## Appendix: Cauer ladder of an LED chip on an aluminium board

### Problem

An LED chip on an aluminium board is represented by a linear, time-invariant thermal model with two time constants. All temperatures are rises above a fixed ambient temperature. The thermal impedance $Z(s)$ is the Laplace transform of the junction rise divided by that of the heat flow into the junction, with zero initial rise.

The model is first given in Foster form: two cells in series, each a resistance $R_i$ in parallel with a capacitance $C_i$, with $\tau_i=R_iC_i$.

| Quantity | Value | Status |
|---|---|---|
| $\tau_1$ | 5 ms | given |
| $\tau_2$ | 5 s | given |
| $R_1$ | 4 K/W | assumed |
| $R_2$ | 6 K/W | assumed |
| Heat flow $P$, constant from $t=0$ | 3 W | given |
| Observation time $t_0$ | 5 ms | given |

The equivalent Cauer ladder has a capacitance $C_a$ from the junction to ambient, a resistance $R_a$ from the junction to an inner node, and a capacitance $C_b$ and a resistance $R_b$ in parallel from the inner node to ambient. The inner node is taken to represent the board.

(a) Derive and evaluate the four ladder elements.

(b) Find the junction and board rises at $t_0$, and compare the board rise with the temperature drop across the second Foster cell.

(c) Check the result by a heat balance.

### Solution

**(a) Ladder elements.** With $R=R_1+R_2$ and $M=R_1\tau_2+R_2\tau_1$, the two Foster cells add to

$$Z(s)=\frac{R_1}{1+s\tau_1}+\frac{R_2}{1+s\tau_2}=\frac{R+sM}{1+s(\tau_1+\tau_2)+s^2\tau_1\tau_2}.$$

At the junction of the ladder, the admittance $sC_a$ lies in parallel with the remaining branch. That branch contains $R_a$ in series, so its admittance stays finite as $s\to\infty$. The term of $1/Z$ that grows linearly with $s$ therefore belongs to $C_a$:

$$C_a=\lim_{s\to\infty}\frac{1}{sZ(s)}=\frac{\tau_1\tau_2}{M}.$$

Subtracting $sC_a$ from $1/Z$ removes the quadratic term of the numerator and leaves

$$\frac1Z-sC_a=\frac{1+sT}{R+sM},\qquad T=\tau_1+\tau_2-RC_a .$$

The impedance of the remaining branch is the reciprocal, $Z'=(R+sM)/(1+sT)$. As $s\to\infty$, $C_b$ holds the inner node at zero rise, so $Z'$ tends to $R_a$:

$$R_a=\frac{M}{T}=\frac{M}{\tau_1+\tau_2-RC_a}.$$

Subtracting $R_a$ gives

$$Z'-R_a=\frac{R-R_a}{1+sT},$$

which is the impedance of one parallel cell with

$$R_b=R-R_a,\qquad C_b=\frac{T}{R_b}.$$

To see that the elements are positive, insert $C_a$ and expand:

$$T=\frac{R_1\tau_2^2+R_2\tau_1^2}{M},\qquad R_b=\frac{R_1R_2(\tau_1-\tau_2)^2}{R_1\tau_2^2+R_2\tau_1^2}.$$

For positive $R_i$ and $\tau_i$ with $\tau_1\ne\tau_2$, all four elements are positive.

The numbers follow in the same order:

- $R=$ 4 K/W + 6 K/W = 10.00 K/W.
- $M=$ (4 K/W)(5 s) + (6 K/W)(5 ms) = 20.030 K s/W.
- $C_a=$ (5 ms)(5 s)/(20.030 K s/W) = 1.248 mJ/K, since 1 W s = 1 J.
- $T=\tau_1+\tau_2-RC_a=$ 4.9925 s.
- $R_a=$ (20.030 K s/W)/(4.9925 s) = 4.012 K/W.
- $R_b=R-R_a=$ 5.988 K/W.
- $C_b=$ (4.9925 s)/(5.988 K/W) = 0.8338 J/K.

The Foster capacitances are $C_1=\tau_1/R_1=$ 1.250 mJ/K and $C_2=\tau_2/R_2=$ 0.8333 J/K. Dividing $M$ by $\tau_1\tau_2$ gives $1/C_a=1/C_1+1/C_2$, so $C_a$ is smaller than either of them.

**(b) Rises at $t_0$.** The junction rise is the same in both forms because $Z(s)$ is the same. For a heat step $P$,

$$\theta_j(t)=P\left[R_1\left(1-e^{-t/\tau_1}\right)+R_2\left(1-e^{-t/\tau_2}\right)\right].$$

At $t_0$ this gives $\theta_j=$ 7.603 K.

For the board node, the fraction of the heat flow that passes through $R_a$ is $1/(1+sC_aZ')$. This flow meets the impedance $R_b/(1+sT)$ of the last cell. The transfer impedance from junction heat to board rise is therefore

$$Z_b(s)=\frac{R_b}{(1+sT)(1+sC_aZ')}=\frac{R_b}{1+sT+sC_a(R+sM)}=\frac{R_b}{(1+s\tau_1)(1+s\tau_2)}.$$

The last step uses $T+RC_a=\tau_1+\tau_2$ and $C_aM=\tau_1\tau_2$. Partial fractions give

$$\frac{1}{(1+s\tau_1)(1+s\tau_2)}=\frac{1}{\tau_2-\tau_1}\left[\frac{\tau_2}{1+s\tau_2}-\frac{\tau_1}{1+s\tau_1}\right].$$

Multiplication by the transform $P/s$ of the heat step, followed by inversion, yields

$$\theta_b(t)=PR_b\,\frac{\tau_2\left(1-e^{-t/\tau_2}\right)-\tau_1\left(1-e^{-t/\tau_1}\right)}{\tau_2-\tau_1}.$$

At $t_0$ the board rise is $\theta_b=$ 6.606 mK. The drop across the second Foster cell is

$$\theta_{F2}(t_0)=PR_2\left(1-e^{-t_0/\tau_2}\right),$$

which equals 17.99 mK, or 2.72 times the board rise. The Foster drop is thus not the board temperature of the ladder.

The board rise $\theta_b(t)$ is compared with the Foster drop $\theta_{F2}(t)$ in the plot, for a constant heat flow of 3 W and the resistances and time constants of the table. The Foster drop climbs almost linearly from the start, whereas the board rise begins flat and later runs nearly parallel below it. At $t_0$, marked by the vertical line, the board rise is still bending upwards.

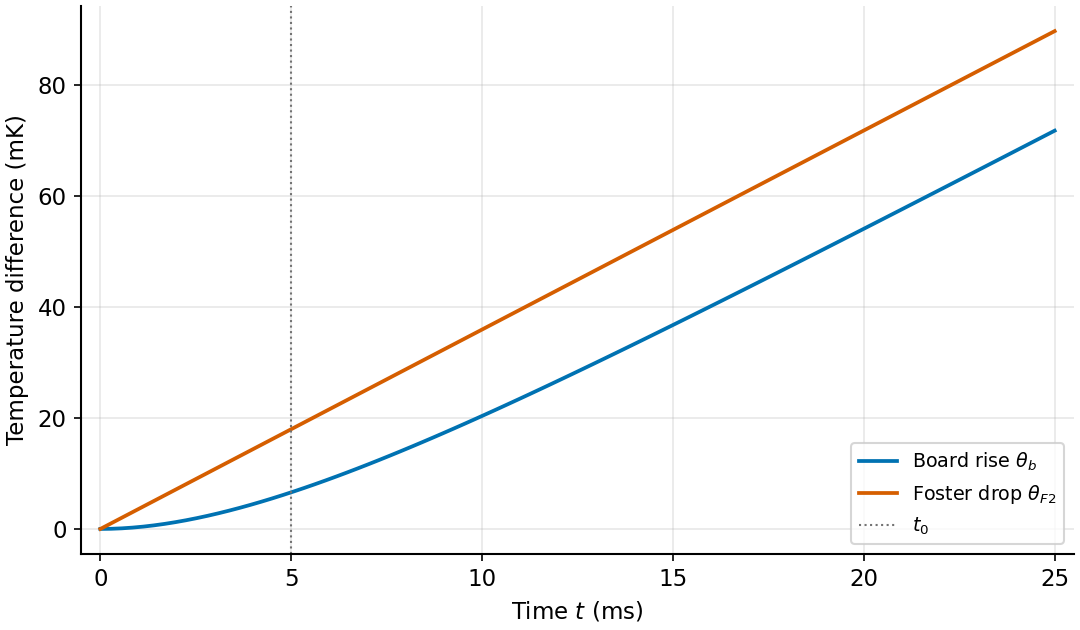

The initial slopes show the origin of the difference. The Foster drop starts with slope $P/C_2$. The board rise starts with zero slope, because heat reaches the board through $R_a$ only after the junction has warmed. Its leading term is

$$\theta_b(t)\simeq\frac{PR_b}{2\tau_1\tau_2}\,t^2\qquad(t\to0).$$

As $t\to\infty$, the junction rise tends to $PR=$ 30.00 K and the board rise to $PR_b=$ 17.96 K.

**(c) Heat balance.** Heat leaves the ladder for ambient through $R_b$. Integrating $\theta_b/R_b$ from 0 to $t_0$ gives the heat lost:

$$Q_{\rm out}=P\left[t_0-\frac{\tau_2^2\left(1-e^{-t_0/\tau_2}\right)-\tau_1^2\left(1-e^{-t_0/\tau_1}\right)}{\tau_2-\tau_1}\right].$$

| Heat at $t_0$ | Value |
|---|---|
| Stored at the junction, $C_a\theta_j$ | 9.4901 mJ |
| Stored in the board, $C_b\theta_b$ | 5.5080 mJ |
| Lost to ambient, $Q_{\rm out}$ | 0.00198 mJ |
| Sum | 15.000 mJ |
| Supplied, $Pt_0$ | 15.000 mJ |

The sum equals the supplied heat, as energy conservation requires.

**Answer.** The ladder elements are $C_a=$ 1.248 mJ/K, $R_a=$ 4.012 K/W, $C_b=$ 0.8338 J/K and $R_b=$ 5.988 K/W. After 5 ms of heating at 3 W, the junction has risen by 7.603 K and the board by 6.606 mK. These values belong to the model with the assumed Foster resistances.